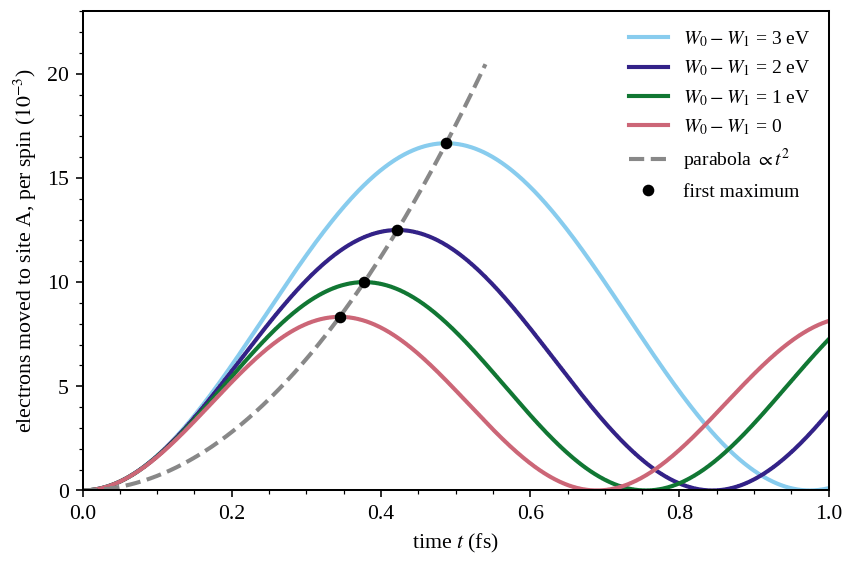

The horizontal axis shows time from 0 to 1 fs; the vertical axis shows how many thousandths of an electron, per spin, have moved to site A of an isolated two-site bond. Four solid curves leave zero together and are hard to tell apart until about 0.1 fs. Then they fan out into smooth humps. The salmon hump is lowest and earliest, peaking just above 8 at about 0.345 fs. Green, dark blue and light blue follow, each higher and later. Every curve falls back to zero at twice its peak time; all but light blue then clearly rise again. Black dots mark the four first maxima, and a dashed grey parabola from the origin runs through them all.

The curves are the linear, undamped response of a model bond to a weak, constant field switched on at $t=0$. Without interaction, its gap is 6 eV. Screened exchange is the only interaction kept; Hartree repulsion of the displaced charge, which would stiffen the bond, is left out. $W_0$ is the screened interaction on one site, $W_1$ that between the two sites; $W_0-W_1$ rises from 0 (salmon) to 3 eV (light blue) in 1 eV steps. This difference feeds back only in proportion to the charge already moved, so it cannot affect the common start. Later it softens the restoring energy to

$$K = 6\ \text{eV} - (W_0 - W_1).$$

Peak height varies as $1/K$ and peak time as $1/\sqrt{K}$, so height grows as time squared: the dashed parabola. From salmon to light blue, $K$ halves. Compare their dots: the height doubles, while the delay grows only by $\sqrt2$.

Each curve oscillates about its static polarization, half its peak height, so a bond twice as polarizable oscillates $\sqrt2$ times more slowly. Raising $W_0$ and $W_1$ equally widens the quasiparticle gap but leaves these curves unchanged.

Now suppose another bond in this family first peaks at 0.45 fs. There, between the dark blue and light blue dots, the parabola stands at about 14: the new peak height. That is 1.7 times the salmon peak, so $K \approx 6/1.7 \approx 3.5$ eV and $W_0-W_1 \approx 2.5$ eV.